\section*{Thermal-to-shot crossover with two layer temperatures}

\subsection*{Conventions and the starting result}

I treat a graphene/hBN/graphene vertical junction as two electron reservoirs, $L$ and $R$, separated by a tunnel barrier. The chemical potentials are $\mu_L=eV/2$ and $\mu_R=-eV/2$ with $V>0$ and $e>0$, so energies $\varepsilon$ are counted from the midpoint between them. I count the current $I$ as $e$ times the net number of electrons passing from $L$ to $R$ per unit time. The noise $S$ is the one-sided spectral density at zero frequency.

The premises are elastic tunnelling to lowest order, a Fermi distribution in each layer, and a fixed voltage. The golden rule then gives the forward and backward rates
\begin{equation}
\Gamma_+=\int g\,f_L(1-f_R)\,d\varepsilon,\qquad
\Gamma_-=\int g\,f_R(1-f_L)\,d\varepsilon .
\label{rates}
\end{equation}
The function $g(\varepsilon)\ge 0$ contains the squared matrix element and both densities of states. It may depend on $V$ in any way, which is what leaves the shape of $I(V)$ free.

To this order the transfers in the two directions are independent Poisson processes. In a long time $\tau$ the net number of transferred electrons has mean $(\Gamma_+-\Gamma_-)\tau$ and variance $(\Gamma_++\Gamma_-)\tau$. The one-sided density is $2e^2$ times the variance per unit time, hence
\begin{equation}
I=e(\Gamma_+-\Gamma_-),\qquad S=2e^2(\Gamma_++\Gamma_-).
\label{IS}
\end{equation}
If both layers have the temperature $T$, detailed balance gives $\Gamma_+=e^{u}\,\Gamma_-$ with $u=eV/kT$, and
\begin{equation}
S=2eI\coth\frac{u}{2}.
\label{start}
\end{equation}
For $u\gg1$ this tends to $2eI$. For $u\to0$ it tends to $4kTG$, where $G$ is the zero-bias conductance.

The assumption I want to examine is the single temperature. The two graphene sheets are separate electron systems, and nothing in \eqref{rates} or \eqref{IS} requires them to be equally warm.

\subsection*{Where the single temperature enters}

I set $T_L=T+\delta/2$ and $T_R=T-\delta/2$, so that $T$ is now the mean. A Fermi function obeys $f/(1-f)=\exp[-(\varepsilon-\mu)/kT_j]$, with $T_j$ the temperature of its own layer. The ratio of the two integrands in \eqref{rates} is therefore
\begin{equation}
\frac{f_L(1-f_R)}{f_R(1-f_L)}=e^{\theta(\varepsilon)},\qquad
\theta(\varepsilon)=\frac{\varepsilon+eV/2}{kT_R}-\frac{\varepsilon-eV/2}{kT_L}.
\label{ratio}
\end{equation}
Putting the two fractions over a common denominator gives
\begin{equation}
\theta(\varepsilon)=\frac{T}{k\,(T^2-\delta^2/4)}\left(eV+\frac{\delta}{T}\,\varepsilon\right).
\label{theta}
\end{equation}
For $\delta=0$ the exponent is $u$ at every energy. The factor $e^{u}$ then comes out of the integral, and detailed balance passes from each energy to the total rates. This is the step that uses the single temperature. For $\delta\neq0$ each energy still has a balance relation, but with its own exponent, and no common factor comes out.

The noise can still be written in terms of the current integrand. Since $f_L-f_R=f_L(1-f_R)-f_R(1-f_L)$, equation \eqref{ratio} yields
\begin{equation}
f_L(1-f_R)+f_R(1-f_L)=(f_L-f_R)\coth\frac{\theta(\varepsilon)}{2},
\label{identity}
\end{equation}
and so
\begin{equation}
S=2e^2\int g\,(f_L-f_R)\coth\frac{\theta(\varepsilon)}{2}\,d\varepsilon .
\label{full}
\end{equation}
This replaces \eqref{start} under the remaining premises.

\subsection*{The first correction}

I now let $\delta$ be small at fixed $V>0$. By \eqref{theta} the exponent is $\theta=u+(\delta/T)(\varepsilon/kT)$ to first order, and
\begin{equation}
\coth\frac{\theta}{2}=\coth\frac{u}{2}-\frac{\delta}{T}\,\frac{\varepsilon}{kT}\,\frac{1}{2\sinh^2(u/2)} .
\label{expand}
\end{equation}
The first term, inserted in \eqref{full}, reproduces $2eI\coth(u/2)$. Here $I$ is the current that flows with the temperature difference present, including its thermoelectric part. The second term already carries a factor $\delta$, so its integral may be taken at equal temperatures:
\begin{equation}
S=2eI\coth\frac{u}{2}-\frac{e^2\,\delta}{kT^2\sinh^2(u/2)}\,J,\qquad
J=\int \varepsilon\, g\,(f_L-f_R)\Big|_{\delta=0}\,d\varepsilon .
\label{corr}
\end{equation}
$J$ is the energy carried from $L$ to $R$ per unit time, counted from the midpoint. With $I_0$ the current at $\delta=0$, I define the mean energy per net transferred electron, $\lambda=eJ/I_0$. The relative correction is then
\begin{equation}
r=-\frac{\delta}{T}\,\frac{\lambda}{kT}\,\frac{1}{\sinh u}.
\label{r}
\end{equation}
If $g$ is even in $\varepsilon$, the integrand of $J$ is odd, because $f_L-f_R$ is even at equal temperatures. The linear correction then vanishes. It needs a barrier or densities of states that favour one side of the midpoint.

There is a second way to read \eqref{corr}. To first order it equals $2eI\coth(u'/2)$ with $u'=(eV+\lambda\delta/T)/kT$. The argument of the crossover function is thus displaced by a voltage $\lambda\delta/(eT)$. If I ignored the temperature difference and extracted one temperature from $S/(2eI)$ at known $V$, I would set $eV/kT_{\rm fit}=u'$ and obtain, again to first order,
\begin{equation}
T_{\rm fit}=T-\frac{\lambda}{eV}\,\delta .
\label{fit}
\end{equation}
For $\lambda>0$ and a hotter emitting layer, the reading falls below the mean temperature.

\subsection*{A check at small bias}

The term $2eI\coth(u/2)$ taken alone diverges for $V\to0$ if a thermoelectric current $I_{\rm th}$ remains at zero bias. The noise in \eqref{full} has no such divergence, since by \eqref{identity} its integrand is a sum of bounded products of occupations. The correction must therefore remove the divergence. With $f$ the Fermi function at $T$ and $\mu=0$, the two quantities needed are
\begin{equation}
I_{\rm th}=\frac{e\delta}{T}\int \varepsilon\, g\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon,\qquad
J\to eV\int \varepsilon\, g\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon ,
\label{small}
\end{equation}
the first to linear order in $\delta$ and the second to linear order in $V$. They share one integral. Eliminating it turns the dangerous part of \eqref{corr} into
\begin{equation}
eI_{\rm th}\left[2\coth\frac{u}{2}-\frac{u}{\sinh^2(u/2)}\right]\to0\qquad(u\to0).
\label{cancel}
\end{equation}
Both terms in the bracket behave as $4/u$, and they cancel.

\subsection*{A model for the two graphene layers}

For the junction I assume tunnelling that does not conserve in-plane momentum, with a matrix element independent of energy. I also assume that each layer has a density of states proportional to the distance from its Dirac point. The Fermi level of layer $j$ lies $\eta_j$ above that point. In the energy scale used here the Dirac points sit at $-a$ and $-b$, with
\begin{equation}
g=K\,|\varepsilon+a|\,|\varepsilon+b|,\qquad a=\eta_L-\frac{eV}{2},\qquad b=\eta_R+\frac{eV}{2}.
\label{g}
\end{equation}
The constant $K$ cancels in $\lambda$, so I need neither the barrier height nor its thickness.

For $a$ and $b$ positive and large compared with $kT$ and $eV$, I drop the absolute values. To get the moments I write $f_L-f_R$ as an integral of $-\partial f/\partial\varepsilon$ over chemical potentials $\mu$ from $-eV/2$ to $eV/2$. The mean of $\varepsilon^2$ under $-\partial f/\partial\varepsilon$ centred at $\mu$ is $\mu^2+\pi^2(kT)^2/3$, so
\begin{equation}
\int\varepsilon^2(f_L-f_R)\,d\varepsilon=eV\,M,\qquad
M=\frac{(eV)^2}{12}+\frac{\pi^2(kT)^2}{3}.
\label{M}
\end{equation}
The zeroth moment is $eV$ and the odd moments vanish. Multiplying out the product in \eqref{g} gives $I_0=eK\,eV\,(ab+M)$ and $J=K\,eV\,(a+b)M$, hence
\begin{equation}
\lambda=\frac{(a+b)\,M}{ab+M}.
\label{lambda}
\end{equation}
Both layers are electron-doped here, and $\lambda$ is positive: $g$ rises with energy, so the upper part of the window carries more of the current. If both layers are hole-doped with equal $|\eta|$, then $a\to-b$ and $b\to-a$, and $\lambda$ changes sign. If the layers are doped oppositely with $\eta_R=-\eta_L$, then $a+b=0$, $g$ is even, and the linear correction is absent.

\subsection*{Size of the correction}

I choose a mean temperature of 100 K and a temperature difference $\delta$ of 10 K, with the emitting layer $L$ hotter. For both layers I assume $\eta_L=\eta_R=$ 150 meV, held at this value for both biases below. Equations \eqref{r}, \eqref{fit} and \eqref{lambda} give

\begin{center}
\begin{tabular}{ccccc}
$V$ (mV) & $u$ & $\lambda$ (meV) & $-r$ (\%) & $T-T_{\rm fit}$ (K)\\
\hline
10 & 1.16 & 3.33 & 2.69 & 3.33\\
40 & 4.64 & 5.04 & 0.113 & 1.26
\end{tabular}
\end{center}

At 10 mV the single-temperature formula, fed with the actual current, thus overestimates the noise of this model junction by 2.69\% to first order. The equivalent displacement $\lambda\delta/(eT)$ is 0.333 mV. At 40 mV the mean energy $\lambda$ is larger, yet the relative correction is more than ten times smaller, because $\sinh u$ in \eqref{r} grows faster. The single-temperature assumption therefore matters more at the lower of these two biases, inside the crossover.

The expansion \eqref{expand} asks for $|\varepsilon|\,\delta/T\ll eV$ over the energies that contribute. Taking $|\varepsilon|=kT$ as the scale, the ratio $k\delta/(eV)$ is 0.0862 at the lower bias. To see what the linear term leaves out, I integrate \eqref{full} numerically at that bias with the weight \eqref{g}, absolute values included, and compare with $2eI\coth(u/2)$ for the current of the same state. With $L$ hotter, the noise lies 2.51\% below the single-temperature value. With $R$ hotter by the same amount, it lies 2.88\% above. The first-order magnitude falls between these two, and the change of sign with $\delta$ is the one that \eqref{r} predicts.

The comparison of the linear term \eqref{r} with the full integral \eqref{full} is plotted against bias, for a mean temperature of 100 K, layers that differ by 10 K in either direction, and $\eta_L=\eta_R=$ 150 meV. The deviation from the single-temperature formula is largest at low bias and fades as $V$ grows, with opposite signs for the two directions of the temperature difference. The first-order curves overstate its magnitude when $L$ is hotter and understate it when $R$ is hotter, most clearly at the low-bias end.

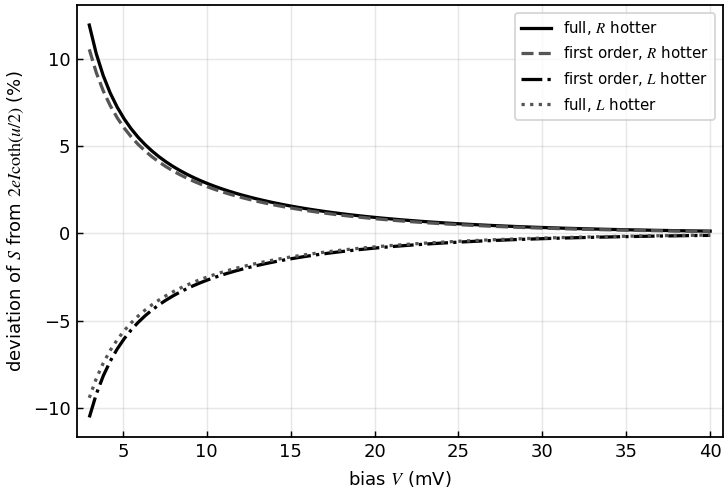

For this model the conclusion is that equal temperatures are needed at the point where $e^{u}$ leaves the integral. Dropping them costs a term linear in $\delta$, whose sign tells which layer is hotter once $V$, $I$, the mean temperature and the doping are known.